# Why does a spherical void coat uniformly for any sticking coefficient, and what is its effective sticking?

## Question

I am modelling a tungsten precursor that enters an overhung void. I take the void to be a sphere whose top is cut off by the flat wafer surface, so that the opening removes a fraction $f$ of the sphere's area. The molecules arrive with a cosine distribution, stick with probability $s$ at each impact, and otherwise leave the wall diffusely. My model has $f$ = 0.05 and an assumed $s$ = 0.01.

I want to show that the whole wall is coated at one rate, equal to

$$\frac{sf}{s+(1-s)f}$$

times the flux impinging on the wafer, whatever the value of $s$. The case $s=1$ puzzles me. There is then no re-emission to even things out, and the bottom faces the opening while the underside of the overhang sees it obliquely. How can those two places receive the same flux?

Also, why does the area of the missing spherical cap appear, when the molecules come in through a flat disc? And what fraction of the molecules that enter stays inside?

## Answer

The formula holds for every $0<s\le 1$. It rests on one geometric fact: an element of a sphere that emits inward with a cosine law spreads its molecules evenly over the sphere. The inflow through the opening can be replaced by such emission from the missing cap, so the first impacts are spread evenly, and so are all later ones. I will prove both statements, solve the particle balance, and then obtain the fraction that stays inside.

### 1. Premises and conventions

**Geometry.** The sphere has radius $R$ and is centred at the origin. The $z$ axis points out of the wafer, and the polar angle $\theta$ is measured from it. The wafer surface is the plane $z=R\cos\theta_0$, with $0<\theta_0<\pi$. The solid fills the region that is below this plane and outside the sphere, so the opening has a sharp rim and no neck. Three surfaces have to be kept apart:

- The **wall** is the part of the sphere with $\theta>\theta_0$. It receives the film. Its area is $A_w$.
- The **cap** is the removed part, $\theta<\theta_0$. It is an imaginary surface above the wafer plane. Its area is $A_c$.
- The **mouth** is the flat disc bounded by the rim. It has radius $a=R\sin\theta_0$ and area $A_m$.

The cap area is

$$A_c=2\pi R^2\int_0^{\theta_0}\sin\theta\,d\theta=2\pi R^2(1-\cos\theta_0).$$

The definition $f=A_c/(4\pi R^2)$ therefore gives $\cos\theta_0=1-2f$, with $0<f<1$, and $\sin^2\theta_0=4f(1-f)$. The mouth radius and the depth $H=R(1+\cos\theta_0)$ of the cavity become

$$a=2R\sqrt{f(1-f)},\qquad H=2R(1-f).\tag{1}$$

The three areas are

$$A_c=4\pi R^2f,\qquad A_w=4\pi R^2(1-f),\qquad A_m=\pi a^2=fA_w.\tag{2}$$

So $f$ has two meanings: it is the cap's share of the whole sphere, and it is the ratio of the mouth area to the wall area. For $f<1/2$ the wafer plane lies above the centre, and the wall overhangs.

**Transport.** The derivation uses five premises.

1. **Straight flight.** Inside the cavity, molecules travel in straight lines from surface to surface and do not collide with one another.
2. **Cosine inflow.** Every point of the wafer plane, the mouth included, receives from above the same prescribed flux $\Gamma_0$, with a cosine angular distribution. A molecule that leaves upward through the mouth is not followed further.
3. **Constant sticking.** At each impact a molecule sticks with probability $s$, where $0<s\le1$. This probability is the same on the wall and on the flat wafer, and is independent of angle, speed, flux and earlier impacts. A stuck molecule stays where it landed.
4. **Diffuse re-emission.** A molecule that does not stick leaves from its point of impact with a cosine distribution about the local normal, whatever its direction of arrival.
5. **Steady state at fixed shape.** The fluxes are constant in time, and the results are rates for the geometry just described.

**Quantities.** A flux is a number of molecules per unit area and time. The impinging flux $\Gamma(\mathbf x)$ at a wall point $\mathbf x$ counts every impact, first or later. The deposition flux is $s\Gamma$, and the re-emitted flux is $(1-s)\Gamma$.

Molecules leaving the mouth move upward and away from the wafer plane, so the flat surface receives $\Gamma_0$ and has the deposition flux $s\Gamma_0$. The **step coverage** $S$ is the deposition flux on the wall divided by that on the flat surface. The **effective sticking coefficient** $s_{\rm eff}$ is the fraction of the molecules entering the mouth that end up in the film.

### 2. The cosine law and the exchange between two elements

Consider the molecules that leave, or pass through, a surface element $dA$ into a solid angle $d\Omega$ at an angle $\psi$ to its normal. Write their number per unit time as

$$d\dot N=L\cos\psi\,dA\,d\Omega.$$

This defines the intensity $L$, the rate per unit solid angle and per unit area projected across the beam. The cosine law is the statement that $L$ is the same in all directions of the hemisphere. The total flux $J$ through the element is then

$$J=L\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\psi\,\sin\psi\,d\psi=\pi L.\tag{3}$$

A cosine source of flux $J$ thus has the intensity $J/\pi$.

Molecules arriving from a gas with an isotropic velocity distribution satisfy premise 2. If the number density is $n_g$ and the mean speed is $\bar v$, a fraction $d\Omega/4\pi$ of the molecules moves within $d\Omega$, and these cross the plane with mean normal velocity $\bar v\cos\psi$. Hence $L=n_g\bar v/4\pi$, and (3) gives $\Gamma_0=n_g\bar v/4$. For an ideal Maxwellian gas of molecular mass $m$, partial pressure $p$ and temperature $T$, we have $n_g=p/k_BT$ and $\bar v=\sqrt{8k_BT/\pi m}$, where $k_B$ is Boltzmann's constant. This gives the Hertz–Knudsen flux

$$\Gamma_0=\frac{p}{\sqrt{2\pi m k_BT}}.\tag{4}$$

Now take a cosine source $dA'$ at $\mathbf x'$, with flux $J'$ and intensity $L'=J'/\pi$, and a receiving element $dA$ at $\mathbf x$. Let the line between them be unobstructed and have length $r$. Let it make the angle $\psi'$ with the source normal and the angle $\psi$ with the receiver normal.

Seen from the source, the receiver subtends the solid angle $\cos\psi\,dA/r^2$. By premise 1, every molecule sent into that solid angle arrives, so the transfer rate is

$$d\dot N=L'\cos\psi'\,dA'\,\frac{\cos\psi\,dA}{r^2}.$$

Dividing by $dA$ gives the flux contributed at the receiver:

$$d\Gamma(\mathbf x)=J'K(\mathbf x,\mathbf x')\,dA',\qquad K=\frac{\cos\psi\,\cos\psi'}{\pi r^2}.\tag{5}$$

The kernel $K$ is also a probability density. The source emits $J'dA'$ molecules per unit time, so each of them lands in $dA$ with probability $K\,dA$.

There is a second way to group the same factors. The combination $\cos\psi'\,dA'/r^2$ is the solid angle $d\Omega$ that the source subtends at the receiver, so

$$d\Gamma(\mathbf x)=L'\cos\psi\,d\Omega.\tag{6}$$

The distance and the tilt of the source have dropped out. **Two cosine sources of equal intensity that fill the same directions, as seen from a receiver, deliver the same flux to it.**

### 3. On a sphere the kernel is constant

Let $\mathbf x$ and $\mathbf x'$ both lie on the sphere. Their inward unit normals are $-\mathbf x/R$ and $-\mathbf x'/R$, and their separation obeys

$$r^2=|\mathbf x'-\mathbf x|^2=2\,(R^2-\mathbf x\cdot\mathbf x').$$

The cosine at $\mathbf x$ is the scalar product of the normal with the unit vector along the chord:

$$\cos\psi=-\frac{\mathbf x}{R}\cdot\frac{\mathbf x'-\mathbf x}{r}=\frac{R^2-\mathbf x\cdot\mathbf x'}{Rr}=\frac{r}{2R}.$$

This expression is symmetric in the two points, so $\cos\psi'=r/2R$ as well. Substitution in (5) gives

$$K=\frac{1}{\pi r^2}\left(\frac{r}{2R}\right)^2=\frac{1}{4\pi R^2}.\tag{7}$$

A short chord is favoured by the factor $1/r^2$, but it meets the surface obliquely at both ends. Each of the two cosines is proportional to $r$, and their product cancels the inverse square.

Equation (5) required an unobstructed line. The cavity is the intersection of a ball with a half-space. Both are convex, so the cavity is convex, and the chord between any two wall points lies inside it. The overhang therefore hides no part of the wall from any other part.

By (7), a molecule re-emitted from any wall point is aimed at a given region of the sphere with a probability equal to that region's share of the sphere's area. It is aimed at the wall with probability $1-f$ and at the cap with probability $f$, wherever it starts.

### 4. The direct flux is uniform

The incoming molecules cross the mouth, which is not part of the sphere, so (7) cannot be applied to it directly. We first show that the mouth and the cap fill the same directions as seen from any wall point.

Take a wall point $\mathbf x$, which lies below the wafer plane, and a ray from it into the ball. The ray meets the sphere again at one point. If that point is on the cap, it lies above the plane, so the chord crosses the plane inside the ball, which means that it crosses the mouth. Conversely, a ray that crosses the mouth is rising and is still inside the ball. It must leave the ball above the plane, which means through the cap. The two sets of directions are therefore identical.

By premise 2 and (3), the mouth is a cosine source of intensity $\Gamma_0/\pi$ directed into the cavity. By (6), we may replace it with the cap emitting inward at that same intensity, that is, with flux $\Gamma_0$. The cap does lie on the sphere, so (5) and (7) give the flux of first impacts:

$$\Gamma_1(\mathbf x)=\int_{\rm cap}\frac{\Gamma_0\,dA'}{4\pi R^2}=f\,\Gamma_0.\tag{8}$$

This is independent of $\mathbf x$, and it settles the case $s=1$. The bottom and the underside of the overhang see each element of the cap at different distances and angles, but those differences cancel in (7). It also explains why the cap area appears: the cap is the part of the sphere that stands in for the flat opening.

The same identity of directions shows that a re-emitted molecule aimed at the cap passes out through the mouth. Its escape probability is therefore $f$.

Two checks of (8) can be made with the flat disc itself. The first is a count of molecules. They enter at the rate $\Gamma_0A_m$ and make their first impacts at the rate $f\Gamma_0A_w$. These rates agree because $A_m=fA_w$ by (2).

The second is a direct integration for the lowest point of the cavity. A ring of radius $\rho$ in the mouth has area $2\pi\rho\,d\rho$ and lies at the distance $r=\sqrt{H^2+\rho^2}$, with $\cos\psi=\cos\psi'=H/r$. Equation (5) gives

$$\Gamma_1=\Gamma_0\int_0^a\frac{2H^2\rho\,d\rho}{(H^2+\rho^2)^2}=\Gamma_0\,\frac{a^2}{a^2+H^2}.$$

Inserting (1),

$$\frac{a^2}{a^2+H^2}=\frac{f(1-f)}{f(1-f)+(1-f)^2}=f,$$

in agreement with (8).

### 5. The balance with re-emission

In the steady state, the flux arriving at a wall point is the direct flux plus the flux re-emitted toward it by the rest of the wall. By premises 3 and 4, the element at $\mathbf x'$ is a cosine source of flux $(1-s)\Gamma(\mathbf x')$. Without assuming anything about the shape of $\Gamma$, equation (5) gives

$$\Gamma(\mathbf x)=\Gamma_1(\mathbf x)+(1-s)\int_{\rm wall}K(\mathbf x,\mathbf x')\,\Gamma(\mathbf x')\,dA'.\tag{9}$$

The constant kernel comes out of the integral. What remains is $A_w\bar\Gamma$, where $\bar\Gamma$ is the area average of $\Gamma$ over the wall. Since $A_w/(4\pi R^2)=1-f$,

$$\Gamma(\mathbf x)=\Gamma_1(\mathbf x)+q\,\bar\Gamma,\qquad q=(1-s)(1-f).\tag{10}$$

By (8), the right side does not depend on $\mathbf x$. Every integrable solution of (9) is therefore uniform, for any $s$, and we may put $\bar\Gamma=\Gamma$. The integral equation reduces to

$$(1-q)\,\Gamma=f\,\Gamma_0.$$

Give the coefficient on the left a name:

$$D=1-q=s+f-sf=s+(1-s)f.\tag{11}$$

It is positive, so there is one solution, $\Gamma=f\Gamma_0/D$. The deposition flux at every point of the wall is

$$\boxed{\;s\Gamma=\frac{sf}{s+(1-s)f}\;\Gamma_0\;}\tag{12}$$

which is the formula in the question. Dividing by the deposition flux $s\Gamma_0$ on the flat surface gives the step coverage,

$$\boxed{\;S=\frac{\Gamma}{\Gamma_0}=\frac{f}{s+(1-s)f}\;}\tag{13}$$

If each stuck molecule adds the same volume to the film, the growth velocity along the surface normal is proportional to the deposition flux. Then $S$ is also the ratio of the thickness growth rate on the wall to that on the flat wafer.

### 6. The effective sticking coefficient

Molecules enter at the rate $\Gamma_0A_m$ and are deposited at the rate $s\Gamma A_w$. With $A_m=fA_w$, the ratio of these rates is $s\Gamma/(f\Gamma_0)$, so

$$\boxed{\;s_{\rm eff}=\frac{s}{s+(1-s)f}\;}\tag{14}$$

The deposition flux (12) can now be written as $f s_{\rm eff}\Gamma_0$. A fraction $s_{\rm eff}$ of the inflow is captured, and it is spread over a wall whose area is $1/f$ times that of the mouth.

We can check (14) by calculating the outflow separately. From any point of the mouth, every downward line of sight ends on the wall, and the whole wall emits with the intensity $(1-s)\Gamma/\pi$. Integrating (6) over the hemisphere, as in (3), gives the flux leaving through that point:

$$\Gamma_{\rm out}=(1-s)\,\Gamma=\frac{(1-s)f}{D}\,\Gamma_0.\tag{15}$$

The captured and returned fractions add up as they must:

$$s_{\rm eff}+\frac{\Gamma_{\rm out}}{\Gamma_0}=\frac{s+(1-s)f}{D}=1.$$

The outgoing intensity is the same at all points of the mouth and in all upward directions, so the outflow is itself a cosine source. Under cosine inflow, the mouth therefore acts on the gas above as a flat patch of wafer with sticking coefficient $s_{\rm eff}$ and diffuse re-emission.

### 7. The same result from the history of one molecule

A molecule that enters is moving downward in a straight line, so it hits the wall at least once. Each impact has three possible outcomes:

- The molecule sticks, with probability $s$.
- It is re-emitted and escapes, with probability $(1-s)f$.
- It is re-emitted and hits the wall again, with probability $(1-s)(1-f)=q$.

By section 3 these probabilities are the same at all wall points, and by premises 3 and 4 they do not depend on the earlier history. The denominator $D$ is the sum of the first two. It is the probability that a given impact is the molecule's last one in the cavity.

The probability of making at least $n$ impacts is $q^{n-1}$. The flux of $n$th impacts is therefore $\Gamma_n=f\Gamma_0q^{n-1}$, and it is uniform for each $n$ separately. Because $0\le q<1$, the geometric series converges:

$$\Gamma=\sum_{n=1}^\infty\Gamma_n=\frac{f\Gamma_0}{1-q},\qquad s_{\rm eff}=\sum_{n=1}^\infty s\,q^{n-1}=\frac{s}{1-q}.$$

These reproduce (13) and (14).

The probability that the $n$th impact is the last is $Dq^{n-1}$. Differentiating the geometric series with respect to $q$ gives $\sum_n nq^{n-1}=1/(1-q)^2$, so the mean number of impacts per entering molecule is

$$\langle n\rangle=\sum_{n=1}^\infty n\,D\,q^{n-1}=\frac1D.\tag{16}$$

Thus $s_{\rm eff}=s\langle n\rangle$ and $S=f\langle n\rangle$. Repeated impacts raise the capture probability above $s$, and the coverage above its direct value $f$, by the same factor.

The same series tells us how the deposit is divided among the impacts. The share laid down by molecules that stick at one of their first $N$ impacts is

$$\frac{\sum_{n=1}^N q^{n-1}}{\sum_{n=1}^\infty q^{n-1}}=1-q^N.\tag{17}$$

For $N=1$ this is $D$, the share of the film that comes directly from the opening.

### 8. Limits and a condition for good coverage

Writing $D=f+s(1-f)$ puts (13) in the form

$$S=\frac{1}{1+\Lambda},\qquad \Lambda=\frac{s(1-f)}{f}=s\,\frac{A_w}{A_c}.\tag{18}$$

The radius has cancelled, so cavities of the same shape have the same coverage as long as the premises hold. The coverage is set by the single combination $\Lambda$. It equals $1/2$ at $s=f/(1-f)$, and its shortfall $1-S=\Lambda/(1+\Lambda)$ is smaller than $\Lambda$.

Differentiating (13) and (14) gives

$$\frac{\partial S}{\partial s}=-\frac{f(1-f)}{D^2},\qquad \frac{\partial S}{\partial f}=\frac{s}{D^2},$$

$$\frac{\partial s_{\rm eff}}{\partial s}=\frac{f}{D^2},\qquad \frac{\partial s_{\rm eff}}{\partial f}=-\frac{s(1-s)}{D^2}.$$

A higher sticking coefficient lowers the coverage and raises the captured fraction. A larger opening fraction $f$ raises the coverage and, for $s<1$, lowers the captured fraction. The limiting cases are these:

- At $s=1$, we get $S=f$ and $s_{\rm eff}=1$. Every molecule stays where it first lands.
- As $s\to0$ at fixed $f$, we get $S\to1$ and $s_{\rm eff}/s\to1/f$. The wall receives the same flux as the flat surface, and the cavity consumes precursor in proportion to its wall area.
- As $f\to0$ at fixed $s$, we get $S\to0$ and $s_{\rm eff}\to1$. The cavity captures what enters, but its supply per unit wall area vanishes.
- As $f\to1$, we get $S\to1$ and $s_{\rm eff}\to s$. The cavity becomes a shallow dish and the flat surface is recovered.

Uniformity within the cavity and equality with the flat surface are thus separate properties. The first holds for any $s$, while the second is approached as $\Lambda\to0$.

To reach a target coverage $S_*$, with $f<S_*<1$, equation (18) requires $\Lambda\le(1-S_*)/S_*$. Solving for $s$ at a given opening, or for $f$ at a given sticking coefficient, yields the equivalent conditions

$$s\le\frac{f\,(1-S_*)}{(1-f)\,S_*},\qquad f\ge\frac{s\,S_*}{1-S_*+s\,S_*}.\tag{19}$$

### 9. What the cosine inflow contributes

Equation (10) was derived without using the angular distribution of the inflow. Suppose that we replace premise 2 by any inflow with the same total rate $\Gamma_0A_m$, and keep the other premises. Each entering molecule still makes one first impact, so the wall average of $\Gamma_1$ is $\Gamma_0A_m/A_w=f\Gamma_0$.

Averaging (10) over the wall then gives $\bar\Gamma=f\Gamma_0/D$, as before. The total deposition rate is unchanged, so **the effective sticking coefficient (14) holds for any angular distribution of the inflow.** Substituting the average back into (10), and using $qf/D=f/D-f$, gives the local flux

$$\Gamma(\mathbf x)=\Gamma_1(\mathbf x)+\left(\frac fD-f\right)\Gamma_0.\tag{20}$$

The re-emitted part remains uniform, and any variation over the wall is that of the first impacts.

Take a beam directed straight down into a cavity with $f<1/2$. It strikes the region $\theta>\pi-\theta_0$ beneath the mouth, where $\Gamma_1=\Gamma_0|\cos\theta|$, and elsewhere $\Gamma_1=0$. By (20), the flux at the lowest point exceeds that in the shadow by $\Gamma_0$. The spherical shape and diffuse re-emission make the later impacts uniform, and the cosine inflow extends that uniformity to the first.

### 10. Numerical illustration: a tungsten precursor in an overhung void

Take your void with $f$ = 0.05 and the assumed sticking coefficient $s$ = 0.01. Assume also that each stuck molecule leaves one tungsten atom and that reaction products do not affect the transport or the sticking. The results below belong to this model, under premises 1 to 5.

To fix the scale, let the radius be $R$ = 50 nm. By (1), the mouth has a diameter of 43.6 nm and the void is 95 nm deep, while its widest diameter is 100 nm.

Let the precursor be WF₆, with a molecular mass of 298 amu, arriving as a Maxwellian gas at a partial pressure of 1 Pa and a temperature of 700 K. Equation (4) gives an impinging flux of 5.77 × 10¹⁷ molecules per cm² per second.

At each impact in the void, a molecule sticks with probability 0.01, escapes with probability 0.0495, and goes on to another impact with probability 0.9405. The formulas above give:

| Quantity | Formula | Value |
|---|---|---|
| Probability that an impact is the last | $D$ | 0.0595 |
| Mean number of impacts | $1/D$ | 16.8 |
| Coverage parameter | $\Lambda$ | 0.190 |
| Wall deposition flux divided by $\Gamma_0$ | $sf/D$ | 0.00840 |
| Step coverage | $f/D$ | 0.840 |
| Effective sticking coefficient | $s/D$ | 0.168 |
| Fraction returned to the gas | $(1-s)f/D$ | 0.832 |

The flat wafer gains 5.77 × 10¹⁵ tungsten atoms per cm² per second. Every point of the wall, from the bottom to the underside of the overhang, gains 4.85 × 10¹⁵ atoms per cm² per second. Of the 8.61 × 10⁶ molecules that enter the mouth each second, 1.45 × 10⁶ stay, so the opening consumes precursor 16.8 times as fast as an equal area of flat wafer.

By (17), first impacts supply a fraction 0.0595 of the film in the void, and the first 10 impacts together supply a fraction 0.459. Re-emission thus supplies most of the deposit, and it lifts the step coverage from the direct value 0.05 to 0.840.

This falls short of a target coverage of $S_*$ = 0.9. By (19), reaching that target requires a sticking coefficient of at most 0.00585 with the present opening, or an opening fraction of at least 0.0826 with the present sticking coefficient.

Equations (13) and (14) trade coverage against capture, as the plot of $S$ and $s_{\rm eff}$ against $s$ at fixed $f$ = 0.05 shows. As $s$ rises to 1, the coverage falls from nearly 1 to the direct value $f$, while the captured fraction climbs from nearly 0 to 1; the two curves cross at $s=f$. The coverage drops below the horizontal target line $S_*$ = 0.9 at $s$ = 0.00585, to the left of the vertical line that marks the assumed $s$ = 0.01.

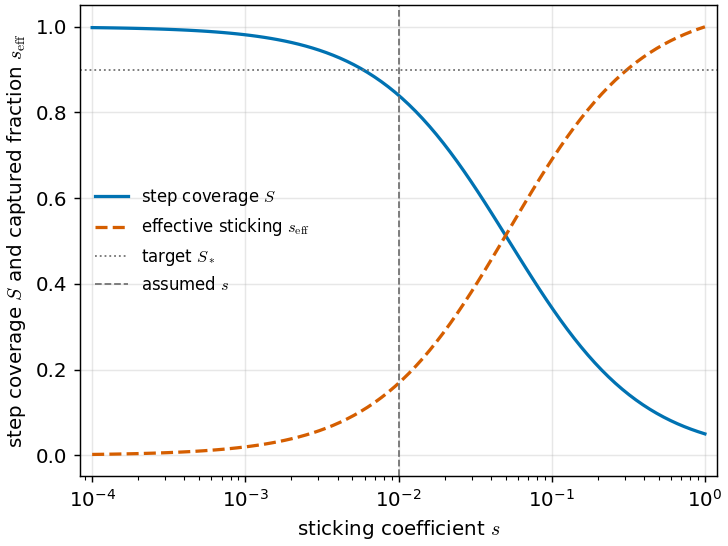

